Dear colleague,

Two interpolation errors, taken at different site spacings along a profilometer scan, determine the variance and the correlation length of the profile, and with them the spacing needed for a given error. I shall derive the relation, invert it for a polished copper array with a pitch of 50 µm, and carry the errors of the data through to the results.

**Model and data**

Let $z(x)$ be the height along the scan after subtraction of the mean profile, including the part that repeats with the pitch. I take that mean as known, the readings as free of noise, and $z$ as stationary with zero mean and covariance

$$\langle z(x)\,z(x+h)\rangle=\sigma^2e^{-|h|/l}.$$

The brackets denote an expectation. The standard deviation $\sigma$ and the correlation length $l$ are the two unknowns of this model.

Suppose you reduce a densely sampled scan as follows. Mark sites at spacing $L$. For each offset $x$ within a gap, fit the height by least squares, over many gaps, as a linear combination of the heights at the two bounding sites. The mean square residual estimates the interpolation variance $V(x)$, and you need no prior value of $l$ to obtain it. Write $\bar V$ for its average over the gap and $M$ for its midpoint value.

The following values are made for the exercise and rounded as data are. They stand for three separate sets of scans, with independent errors and a relative standard error of $\eta$ = 3% each.

| Set | Spacing (µm) | Quantity | Value (nm²) |
|---|---|---|---|
| 1 | 50 | gap average $\bar V_1$ | 1.47 |
| 2 | 800 | gap average $\bar V_2$ | 12.4 |
| 3 | 200 | midpoint value $M_3$ | 7.85 |

Sets 1 and 2 will fix the parameters, and set 3 will check them.

**The interpolation variance**

Put the bounding sites at $0$ and $L$, and define $u=L/l$ and $\xi=x/l$. The residual $r=z(x)-w_0z(0)-w_1z(L)$ is uncorrelated with both readings when

$$w_0+w_1e^{-u}=e^{-\xi},\qquad w_0e^{-u}+w_1=e^{-(u-\xi)},$$

which gives

$$w_0=\frac{\sinh(u-\xi)}{\sinh u},\qquad w_1=\frac{\sinh\xi}{\sinh u}.$$

For a further site at $y<0$, the covariances of $z(y)$ with $z(0)$, $z(x)$ and $z(L)$ are those of $z(0)$ multiplied by the common factor $e^{y/l}$. Hence $r$ is uncorrelated with $z(y)$ too, and the same argument holds for $y>L$. Adding any linear combination $q$ of the site readings to the estimate changes its mean square error to $\langle r^2\rangle+\langle q^2\rangle$. The two neighbours therefore give the best linear interpolation from the whole row of sites, with no assumption of Gaussian heights.

Since $r$ is uncorrelated with the readings, $\langle r^2\rangle=\langle r\,z(x)\rangle$, so

$$V(x)=\sigma^2\left[1-w_0e^{-\xi}-w_1e^{-(u-\xi)}\right]=\sigma^2\,\frac{\cosh u-\cosh(u-2\xi)}{\sinh u}.$$

This vanishes at the sites and is largest at the midpoint. The average of $\cosh(u-2\xi)$ over $0\le\xi\le u$ is $(\sinh u)/u$. Thus

$$\boxed{\bar V=\sigma^2\mathcal L(u),\qquad \mathcal L(u)=\coth u-\frac1u,\qquad M=\sigma^2\tanh\frac u2,}$$

where $\mathcal L$ is the Langevin function. For dense sites, $u\to0$, the leading terms are $\bar V\simeq\sigma^2L/(3l)$ and $M\simeq\sigma^2L/(2l)$. For sparse sites, $u\to\infty$, both tend to $\sigma^2$. The dense limit thus measures $\sigma^2/l$, and the sparse limit measures $\sigma^2$.

**Inversion**

Let $u_i=L_i/l$ and $k=L_2/L_1>1$. The ratio of the two gap averages eliminates $\sigma$:

$$\rho=\frac{\bar V_2}{\bar V_1}=\frac{\mathcal L(ku_1)}{\mathcal L(u_1)}.$$

To see that this determines $u_1$ uniquely, introduce the logarithmic slope

$$s(u)=\frac{d\ln\mathcal L}{d\ln u}=\frac{\sinh^2u-u^2}{u\sinh u\cosh u-\sinh^2u}.$$

With the positive terms $p_n=(2u)^{2n}/[2\,(2n)!]$, the power series of the numerator is $\sum_{n\ge2}p_n$ and that of the denominator is $\sum_{n\ge2}(n-1)p_n$. So $1/s$ is the mean of $n-1$ under weights proportional to $p_n$. Because $dp_n/d\ln u=2np_n$,

$$\frac{d(1/s)}{d\ln u}=2\operatorname{Var}(n)>0,$$

with the variance taken under the same weights. The slope $s$ is therefore positive and falls strictly from its limit of 1 at $u=0$.

Writing $s_i=s(u_i)$, we have $d\ln\rho/d\ln u_1=s_2-s_1<0$. The ratio falls strictly from $k$ to 1 as $u_1$ runs from zero to infinity. There is one solution if $1<\rho<k$, and none otherwise.

The data give $\rho$ = 8.44 with $k$ = 16, which meets this condition. The root is $u_1$ = 0.277, so that $u_2$ = 4.43. Then $l=L_1/u_1$ = 181 µm and $\sigma^2=\bar V_1/\mathcal L(u_1)$ = 16.0 nm².

**How the errors carry through**

I work to first order in the relative data errors $\epsilon_i=\delta\bar V_i/\bar V_i$ and treat the spacings as known. Put $a=\delta(\sigma^2)/\sigma^2$ and $b=\delta l/l$. Differentiating $\ln\bar V_i=\ln\sigma^2+\ln\mathcal L(L_i/l)$ gives $\epsilon_i=a-s_ib$. With $\Delta=s_1-s_2$, the solution is

$$b=\frac{\epsilon_2-\epsilon_1}{\Delta},\qquad a=\frac{s_1\epsilon_2-s_2\epsilon_1}{\Delta}.$$

If the heights in sets 1 and 2 are all multiplied by the same constant factor, then $\epsilon_1=\epsilon_2$, which gives $a=\epsilon_1$ and $b=0$: $\sigma$ shifts and $l$ is unchanged. For the independent errors of the table, the standard deviations and the correlation coefficient are

$$\operatorname{sd}(b)=\frac{\sqrt2\,\eta}{\Delta},\qquad \operatorname{sd}(a)=\frac{\eta\sqrt{s_1^2+s_2^2}}{\Delta},\qquad \operatorname{corr}(a,b)=\frac{s_1+s_2}{\sqrt{2(s_1^2+s_2^2)}}.$$

Here $s_1$ = 0.990, $s_2$ = 0.288 and $\Delta$ = 0.702. The relative error of $\sigma$ is half that of $\sigma^2$, so the inferred parameters with their standard errors are

- $\sigma$ = 4.00 ± 0.09 nm,
- $l$ = 181 ± 11 µm,

and their errors have a correlation coefficient of 0.88.

A prediction has to keep this correlation. Any quantity $Q=\sigma^2f(L/l)$, with logarithmic slope $g=d\ln f/d\ln u$, changes by

$$\frac{\delta Q}{Q}=a-gb=\frac{(g-s_2)\epsilon_1+(s_1-g)\epsilon_2}{\Delta}.$$

Its relative standard error is therefore

$$E(g)=\frac{\eta}{\Delta}\sqrt{(g-s_2)^2+(s_1-g)^2}.$$

For the combination $\sigma^2/l$ we have $g=1$. Its value is 0.0886 nm²/µm with an error of 3.0%, smaller than the 4.4% on $\sigma^2$ or the 6.0% on $l$.

The factor $1/\Delta$ tells you to choose two spacings whose slopes differ widely. Had you used one pitch and two pitches, the fitted model would give a ratio of 1.97 with a standard error of 0.08. That is within one standard error of the limit 2 reached as $l\to\infty$, so at this level such a pair would set no upper bound on $l$.

**The check**

For the midpoint variance the slope is $g=d\ln\tanh(u/2)/d\ln u=u/\sinh u$. At the spacing of set 3, $u_3$ = 1.11 and $g$ = 0.821. The model predicts 8.06 ± 0.19 nm², against the reading of 7.85 ± 0.24 nm². Set 3 did not enter the fit, so the two errors add in quadrature. The difference is 0.68 times their combined standard error, and the reading is consistent with the model.

Compared with the three readings, the model curves $\bar V(L)$ and $M(L)$ for $\sigma$ = 4.00 nm and $l$ = 181 µm pass through sets 1 and 2 by construction, and close to set 3 without adjustment. On the logarithmic axes you can see why the first two sets fix both parameters: set 1 lies on the dense limit $\sigma^2L/(3l)$, where the slope is nearly 1, while set 2 lies where $\bar V$ bends toward $\sigma^2$ and the slope has fallen to 0.288.

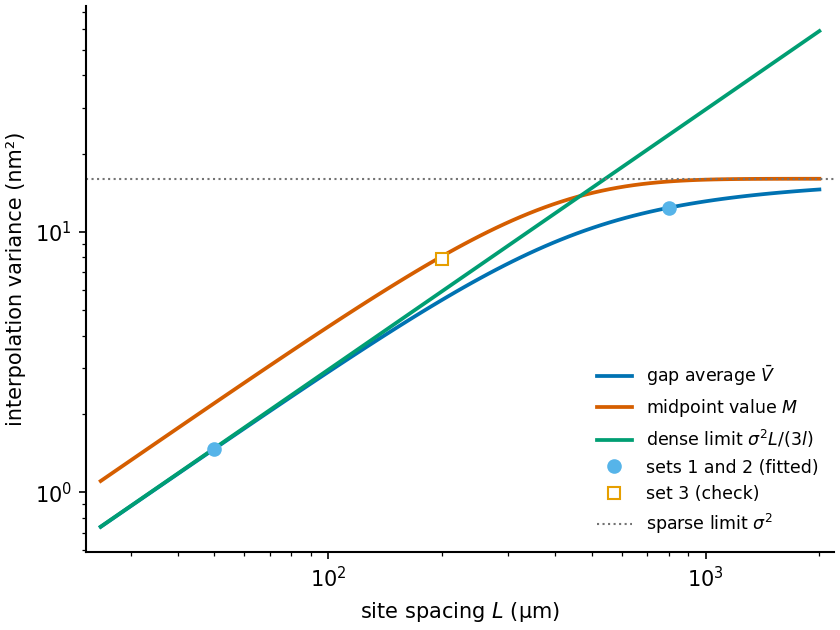

**The spacing to use**

Suppose you want the root mean square error over a gap to be at most $e$ = 2.0 nm. Since $\mathcal L$ rises strictly from 0 to 1 and $e<\sigma$, the largest admissible spacing is $L_*=lu_*$, where $u_*$ is the single root of $\mathcal L(u_*)=e^2/\sigma^2$. Varying this condition at fixed $e$, with $s_*=s(u_*)$, gives

$$a+s_*\left(\frac{\delta L_*}{L_*}-b\right)=0,\qquad \frac{\delta L_*}{L_*}=-\frac{a-s_*b}{s_*}.$$

The relative standard error of $L_*$ is thus $E(s_*)/s_*$, and $L_*$ = 141 ± 4 µm.

If the sites are to lie a whole number of pitches apart, the widest choice is 2 pitches, or 100 µm. The root mean square error is then 1.70 nm over the gap, but 2.08 nm at the midpoint, which exceeds $e$. If your limit is to hold at every position in the gap, place a site at every pitch, where the midpoint error is 1.48 nm.

With best regards